\section{Specimen transparency: the assumption of infinite thickness}

A flat powder layer of thickness $t$ and linear attenuation coefficient $\mu$ is measured in symmetric reflection. Source and detector lie at a distance $R$ from the goniometer axis, which lies in the front surface. We assume a homogeneous, randomly oriented powder, single scattering, no refraction, no scattering from the support, and a narrow beam that falls wholly on the specimen. The assumption to be examined is $t\to\infty$. Shifts refer to the $2\theta$ scale and are in radians unless stated otherwise.

\subsection*{Where the assumption enters}

Let source and detector stand at the angle $\theta_{\mathrm n}$ to the surface. A grain at depth $z$, offset by $x$ along the surface in the diffraction plane, sends radiation to the detector through the angle
\begin{equation}
\Theta=\arctan\frac{R\sin\theta_{\mathrm n}+z}{R\cos\theta_{\mathrm n}+x}
+\arctan\frac{R\sin\theta_{\mathrm n}+z}{R\cos\theta_{\mathrm n}-x}
\simeq 2\theta_{\mathrm n}+\frac{2z\cos\theta_{\mathrm n}}{R}.
\end{equation}
We work to first order in $x/R$ and $z/R$, so that $x$ drops out. The grain diffracts when $\Theta$ equals twice the Bragg angle $\theta$, and is therefore recorded with the shift
\begin{equation}
\epsilon=2\theta_{\mathrm n}-2\theta=-\frac{2z\cos\theta}{R}.
\end{equation}
The path in and out of the specimen has length $2z/\sin\theta$, which gives depth $z$ the weight $\exp(-2\mu z/\sin\theta)$. Define
\begin{equation}
\ell=\frac{\sin\theta}{2\mu},\qquad
\delta=\frac{2\ell\cos\theta}{R}=\frac{\sin2\theta}{2\mu R},\qquad
u=\frac{t}{\ell}=\frac{2\mu t}{\sin\theta}.
\end{equation}
With $y=z/\ell$ the weight is $e^{-y}$ and the shift is $\epsilon=-y\delta$. A slice $dz$ has the irradiated volume $dz/\sin\theta=dy/(2\mu)$ per unit beam cross-section. The absorption factor $A$, defined as the weighted volume per unit cross-section, the centroid $\langle\epsilon\rangle$ and the variance $W$ are then
\begin{equation}
A=\frac{M_0}{2\mu},\qquad
\langle\epsilon\rangle=-\delta\,\frac{M_1}{M_0},\qquad
W=\delta^2\left(\frac{M_2}{M_0}-\frac{M_1^2}{M_0^2}\right),
\label{eq:transp-moments}
\end{equation}
where $M_n=\int_0^u y^n e^{-y}\,dy$. The thickness enters through the upper limit of these integrals. For $u\to\infty$ we have $M_n=n!$, so $A=1/(2\mu)$ is independent of angle, $\langle\epsilon\rangle=-\delta$ and $W=\delta^2$. The profile is the one-sided exponential $e^{\epsilon/\delta}/\delta$ for $\epsilon\le0$.

\subsection*{Finite thickness}

The back face cuts off the low-angle tail at $\epsilon=-u\delta=-2t\cos\theta/R$. With $q=e^{-u}$, integration by parts gives
\begin{equation}
M_0=1-q,\qquad M_1=1-(1+u)q,\qquad M_2=2-(2+2u+u^2)q.
\end{equation}
Substitution in Eq.~\eqref{eq:transp-moments} yields
\begin{equation}
A=\frac{1-f_A}{2\mu},\qquad
\langle\epsilon\rangle=-\delta\,(1-f_c),\qquad
W=\delta^2(1-f_W),
\end{equation}
with the fractional deficits
\begin{equation}
f_A=q,\qquad
f_c=\frac{uq}{1-q}=\frac{u}{e^u-1},\qquad
f_W=\frac{u^2q}{(1-q)^2}=\left[\frac{u/2}{\sinh(u/2)}\right]^2.
\label{eq:transp-deficits}
\end{equation}
Keeping the first power of $q$ gives the first correction to the thick-specimen result:
\begin{equation}
A=\frac{1-e^{-u}}{2\mu},\qquad
\langle\epsilon\rangle\simeq-\delta\,(1-ue^{-u}),\qquad
W\simeq\delta^2(1-u^2e^{-u}).
\label{eq:transp-first}
\end{equation}
The line loses intensity, narrows, and moves back towards the Bragg position. Equation~\eqref{eq:transp-deficits} shows that $f_c/f_A=f_W/f_c=u/(1-e^{-u})$, which exceeds unity for $u>0$. Hence $f_A<f_c<f_W$: a layer that is thick enough for a given relative tolerance on the intensity can fail that tolerance on the centroid and the variance. Since $(e^u-1)/u$ and $\sinh(u/2)/(u/2)$ are power series with positive coefficients, all three deficits fall with $u$, and so grow with $\theta$ at fixed $t$.

In the opposite limit $u\ll1$, the expansions $1-f_c\simeq u/2$ and $1-f_W\simeq u^2/12$ give
\begin{equation}
A\simeq\frac{t}{\sin\theta},\qquad
\langle\epsilon\rangle\simeq-\frac{t\cos\theta}{R},\qquad
W\simeq\frac{t^2\cos^2\theta}{3R^2}.
\end{equation}
These are the values for a rectangular profile of width $2t\cos\theta/R$, and they do not contain $\mu$.

\subsection*{Size of the correction for a model CeO$_2$ layer}

Take fluorite CeO$_2$ with the lattice constant $a=5.411$~\AA{} (compiled value, Stimac 2024), a wavelength $\lambda=1.54$~\AA, $R=200$~mm and $t=10~\mu\mathrm{m}$. Strong absorption is represented by an assumed coefficient $\mu=2000~\mathrm{cm}^{-1}$ for the layer, so the shifts and deficits below are those of this model. The Bragg angles follow from $\sin\theta=\lambda\sqrt{h^2+k^2+l^2}/(2a)$ and the deficits from Eq.~\eqref{eq:transp-deficits}; $\delta$ is listed in millidegrees.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$hkl$ & $2\theta$ (deg) & $\delta$ (mdeg) & $u$ & $f_A$ & $f_c$ & $f_W$\\
\hline
111 & $28.5$ & $0.342$ & $16.2$ & $9.0 \times 10^{-8}$ & $1.5 \times 10^{-6}$ & $2.4 \times 10^{-5}$\\
311 & $56.3$ & $0.596$ & $8.48$ & $2.1 \times 10^{-4}$ & $0.0018$ & $0.015$\\
422 & $88.4$ & $0.716$ & $5.74$ & $0.0032$ & $0.019$ & $0.11$\\
620 & $128.3$ & $0.562$ & $4.44$ & $0.012$ & $0.053$ & $0.24$\\
\hline
\end{tabular}
\end{center}

The depth $\ell$ grows from $0.616~\mu\mathrm{m}$ at 111 to $2.25~\mu\mathrm{m}$ at 620. For 620 the first correction, Eq.~\eqref{eq:transp-first}, reduces the magnitude of the shift by $5.22$\% and the variance by $23.2$\%, against $5.28$\% and $23.8$\% from Eq.~\eqref{eq:transp-deficits}. The centroid moves back by $f_c\delta=0.0297$~mdeg.

By Bragg's law, a lattice constant read from the centroid has, to first order in the shift, the relative error
\begin{equation}
\frac{\Delta a}{a}=-\frac{\langle\epsilon\rangle}{2}\cot\theta
=\frac{\cos^2\theta}{2\mu R}\,(1-f_c).
\end{equation}
For 620 this is $2.37 \times 10^{-6}$ at infinite thickness and $2.25 \times 10^{-6}$ for the layer. Correcting the layer's data with the thick-specimen formula therefore leaves $a$ too small by the fraction $1.3 \times 10^{-7}$.

Finally, $f_A$, $f_c$ and $f_W$ fall below a tolerance of $0.01$ when $u$ exceeds $4.61$, $6.47$ and $9.00$, respectively. Because $u\ge2\mu t$, the model layer meets this tolerance at every Bragg angle if it is thicker than $11.5~\mu\mathrm{m}$ for the intensity, $16.2~\mu\mathrm{m}$ for the centroid and $22.5~\mu\mathrm{m}$ for the variance.

The plot below shows the three deficits of Eq.~\eqref{eq:transp-deficits} against $u$, with the tolerance of 0.01 and the values of $u$ for three reflections of the model layer ($t=10~\mu\mathrm{m}$, $\mu=2000~\mathrm{cm}^{-1}$). The curves keep the order $f_A<f_c<f_W$, so the intensity reaches the tolerance first and the variance last. The 620 reflection fails the tolerance on all three quantities, 422 meets it only on the intensity, and 311 fails it only on the variance.

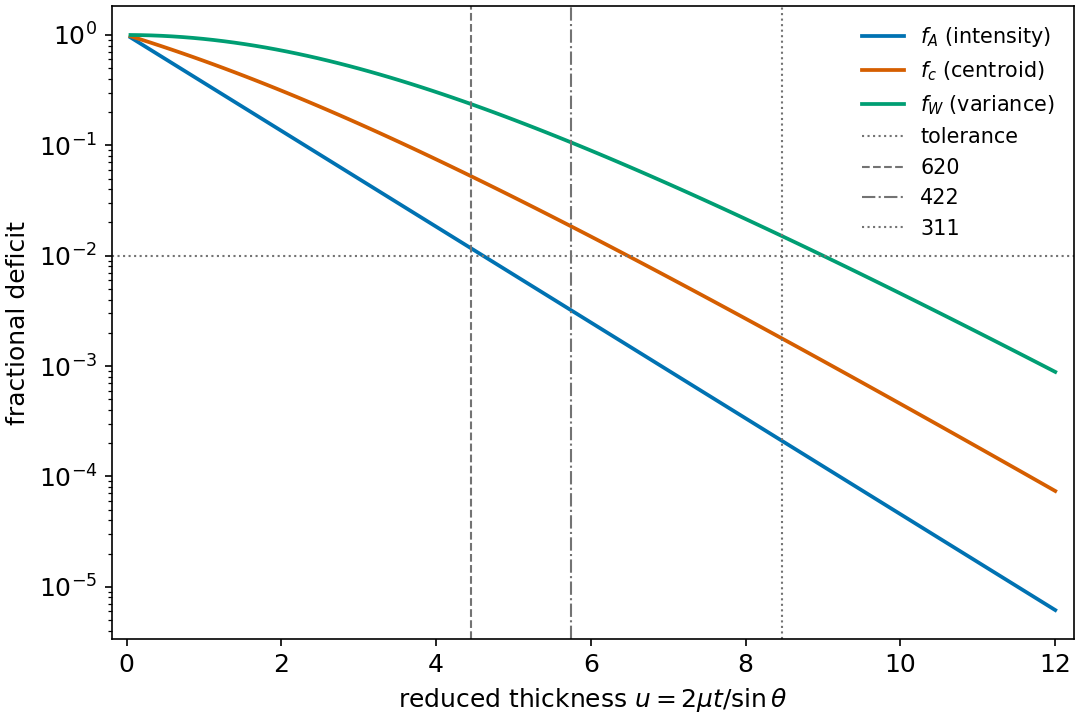

